**Flexural modes, modal stiffness and effective mass of a rectangular cantilever**

**Premises and conventions**

A homogeneous, isotropic, linearly elastic beam has length L, width w, thickness t, density ρ and Young's modulus E. Its cross-section is uniform, with area A = wt, and its mass is m = ρAL. The coordinate z runs along the beam from the clamp at z = 0 to the free end at z = L, and y is measured across the thickness from the mid-plane. The transverse displacement is u(z,τ), with τ the time. The Euler-Bernoulli premises are used: slopes are small, cross-sections stay plane and normal to the axis, the stress is uniaxial along z, and rotary inertia is omitted. There is no damping, surrounding fluid or axial load. The tip is massless and sits at z = L, where a transverse force F, positive along u, may act.

**Equation of motion**

Bending produces the axial strain −y ∂²u/∂z². Integrating the energy density E(strain)²/2 over the cross-section gives the elastic energy per unit length (EI/2)(∂²u/∂z²)², with

I = ∫ y² dA = w ∫ y² dy = wt³/12, for y from −t/2 to t/2.

The kinetic energy per unit length is (ρA/2)(∂u/∂τ)². Hamilton's principle, including the work of F, reads

∫dτ { ∫₀ᴸ [ρA (∂u/∂τ)(∂δu/∂τ) − EI (∂²u/∂z²)(∂²δu/∂z²)] dz + F δu(L) } = 0.

One integration by parts in time and two in z move all derivatives off δu. At the clamp δu and ∂δu/∂z vanish; at the free end they are arbitrary. Hence

EI ∂⁴u/∂z⁴ + ρA ∂²u/∂τ² = 0, (1)

u = ∂u/∂z = 0 at z = 0; ∂²u/∂z² = 0 and EI ∂³u/∂z³ = −F at z = L. (2)

**Static stiffness**

For a constant F and no motion, (1) gives ∂⁴u/∂z⁴ = 0, and conditions (2) select

u(z) = F(3Lz² − z³)/(6EI). (3)

The tip deflection is FL³/(3EI), so the static stiffness is

k = 3EI/L³ = Ewt³/(4L³). (4)

**Characteristic equation**

Let ξ = z/L, and let primes denote derivatives with respect to ξ. Inserting u = φ(ξ) cos ωτ with F = 0 into (1) gives

φ'''' = λφ, λ = ρAL⁴ω²/(EI) = 3mω²/k, (5)

with φ(0) = φ'(0) = φ''(1) = φ'''(1) = 0. Multiplying by φ and integrating twice by parts gives

∫₀¹ φ''² dξ = λ ∫₀¹ φ² dξ. (6)

If λ were zero, φ would be linear in ξ, and the clamp would make it vanish. Hence λ > 0, and one may write λ = x⁴ with x > 0.

The solutions that satisfy the clamp conditions are combinations of cosh xξ − cos xξ and sinh xξ − sin xξ. The condition φ''(1) = 0 fixes their ratio. Up to an overall factor,

φ(ξ) = (sinh x + sin x)(cosh xξ − cos xξ) − (cosh x + cos x)(sinh xξ − sin xξ). (7)

Define

D(x) = 1 + cos x cosh x, G(x) = sin x cosh x − cos x sinh x = −dD/dx.

Expanding (7) and its third derivative at ξ = 1 gives

φ'''(1) = x³[sinh²x − sin²x − (cosh x + cos x)²] = −2x³D(x), φ(1) = 2G(x). (8)

The remaining condition φ'''(1) = 0 is therefore

1 + cos x cosh x = 0. (9)

There is one root xₙ in each interval from (n−1)π to nπ, n = 1, 2, 3, … To see this, note first that D has opposite signs at the two ends, so at least one root exists. At any root cos x = −1/cosh x, hence sin²x = tanh²x. For odd n the sine is positive inside the interval, and dD/dx = −tanh x − sinh x < 0 at every root. For even n the sine is negative, and dD/dx = −tanh x + sinh x > 0 at every root. Within one interval all crossings thus go in the same direction, so there cannot be two. The same signs show that G(xₙ) ≠ 0: every mode moves at the tip.

Since I/A = t²/12, equation (5) gives the frequencies

fₙ = ωₙ/(2π) = (xₙ²/2π)(t/L²) √(E/(12ρ)). (10)

**Normalisation by the tip displacement**

Let Yₙ(ξ) = φₙ(ξ)/φₙ(1), so that Yₙ(1) = 1, and let N = ∫₀¹ Yₙ² dξ. This integral follows without inserting (7). Multiply Yₙ'''' = xₙ⁴Yₙ by ξYₙ' and integrate from 0 to 1. The right side is

xₙ⁴ ∫ ξYₙ'Yₙ dξ = xₙ⁴(1/2 − N/2).

On the left, integration by parts with the boundary conditions gives

∫ ξYₙ'Yₙ'''' dξ = −∫ Yₙ'Yₙ''' dξ − ∫ ξYₙ''Yₙ''' dξ = ∫ Yₙ''² dξ + (1/2)∫ Yₙ''² dξ.

By (6) this equals (3/2)xₙ⁴N. Equating the sides gives 3N = 1 − N, hence

∫₀¹ Yₙ² dξ = 1/4, ∫₀¹ Yₙ''² dξ = xₙ⁴/4. (11)

**Modal mass and modal stiffness**

For motion in a single mode, u = q(τ)Yₙ(z/L), where q is the displacement of the tip. The energies are

kinetic: (1/2) m (dq/dτ)² ∫₀¹ Yₙ² dξ = (1/2)(m/4)(dq/dτ)²,
elastic: (1/2)(EI/L³) q² ∫₀¹ Yₙ''² dξ = (1/2)(EI/L³)(xₙ⁴/4) q².

With EI/L³ = k/3 from (4), the tip-referred modal mass and stiffness are

mₙ = m/4 for every n, kₙ = k xₙ⁴/12. (12)

Their ratio is kₙ/mₙ = kxₙ⁴/(3m) = ωₙ², in agreement with (5).

The same pair governs the response to a tip force. Define the modal coordinate qₙ = 4∫₀¹ Yₙu dξ. By (11) it equals q when u = qYₙ. Other modes do not contribute to it, because two integrations by parts on each term give

(xᵢ⁴ − xⱼ⁴) ∫ YᵢYⱼ dξ = ∫ (Yᵢ''''Yⱼ − YᵢYⱼ'''') dξ = 0.

Now multiply (1) by LYₙ and integrate over ξ. In the elastic term, four integrations by parts transfer the derivatives to Yₙ. The one surviving boundary term comes from EI ∂³u/∂z³ = −F at the tip, and the result is

(m/4) d²qₙ/dτ² + kₙqₙ = F. (13)

**Static stiffness against modal stiffness**

Let Y be any shape with Y(0) = Y'(0) = 0 and Y(1) = 1. Integration by parts gives ∫₀¹ (1−ξ)Y'' dξ = 1. The Cauchy-Schwarz inequality then yields 1 ≤ (1/3)∫₀¹ Y''² dξ, so the stiffness (EI/L³)∫₀¹ Y''² dξ is at least 3EI/L³ = k. Equality requires Y'' proportional to 1 − ξ, which is the static shape (3). That shape has Y'''' = 0 and is not a mode. Therefore kₙ > k for every n.

The static shape (3) is compared here with the first three mode shapes Yₙ, all scaled to unit tip displacement. The first mode stays close to the static shape, whereas the second and third cross zero once and twice between the clamp and the tip.

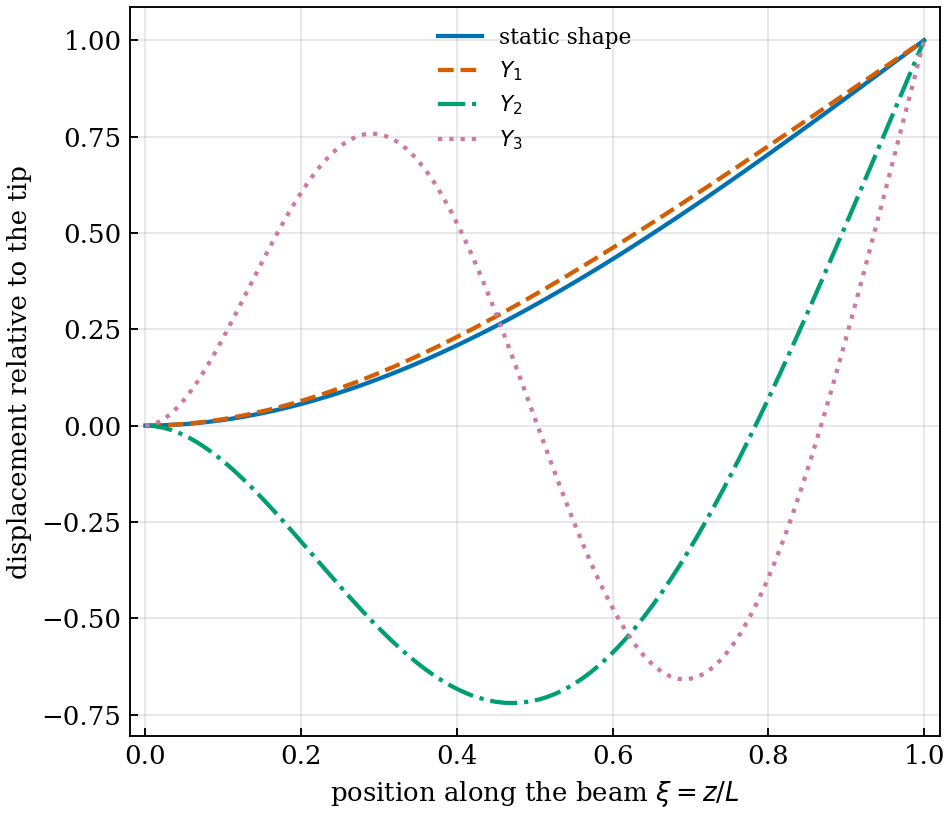

If the static k is nevertheless combined with the frequency of the first mode, the mass that reproduces ω₁ is, from (5),

m_eff = k/ω₁² = 3m/x₁⁴ = 0.243 m. (14)

The two consistent pairs for the first frequency are thus (k₁, m/4) and (k, m_eff). The roots of (9) give:

| n | xₙ | fₙ/f₁ | kₙ/k |
|---|---|---|---|
| 1 | 1.875 | 1 | 1.03 |
| 2 | 4.694 | 6.27 | 40.5 |
| 3 | 7.855 | 17.5 | 317 |

**Frequency shift by a force gradient**

A linear tip-sample interaction with F = −kₛu(L) distinguishes the two pairs. Condition (2) becomes φ'''(1) = κφ(1), with κ = kₛL³/(EI) = 3kₛ/k. By (8) the characteristic equation is now

x³D(x) + κG(x) = 0. (15)

Differentiating with respect to κ at κ = 0, where D(xₙ) = 0, gives xₙ³(dD/dx)(dx/dκ) + G = 0. Since dD/dx = −G ≠ 0, dx/dκ = 1/xₙ³ and d(x⁴)/dκ = 4. With ω² = kx⁴/(3m) this becomes

dω²/dkₛ = 4/m = 1/mₙ.

To first order in kₛ the frequency shift is therefore

δfₙ = fₙ kₛ/(2kₙ). (16)

The modal stiffness enters here, and this derivation of the mass m/4 did not use the normalisation integral (11).

**Numerical illustration: an ultrashort high-speed lever**

Consider a model lever of length L = 10 µm that must resonate above 1 MHz. Its other parameters are assumed: w = 2 µm, t = 100 nm, E = 200 GPa and ρ = 3000 kg/m³. The beam mass is m = 6.00 × 10⁻¹⁵ kg, and the tip-referred modal mass is m/4 = 1.50 × 10⁻¹⁵ kg.

Equation (10) gives f₁ = 1.32 MHz and f₂ = 8.27 MHz, so the first mode meets the requirement. Solving (10) for the thickness at f₁ = 1 MHz, with the other parameters unchanged, gives a minimum of 75.8 nm.

The static stiffness is k = 0.100 N/m. The modal values are k₁ = 0.103 N/m and k₂ = 4.05 N/m. The mass that belongs with the static k at the first resonance is m_eff = 1.46 × 10⁻¹⁵ kg. Mixing the pairs, with k and m/4, would give (1/2π)√(4k/m) = 1.30 MHz, which is below f₁.

For an assumed interaction stiffness kₛ = 0.001 N/m, equation (16) gives δf₁ = 6.40 kHz. The root of (15) gives 6.38 kHz, and the two agree within 1 percent. Replacing k₁ by the static k in (16) would give 6.59 kHz, too large by the factor k₁/k relative to the first-order result.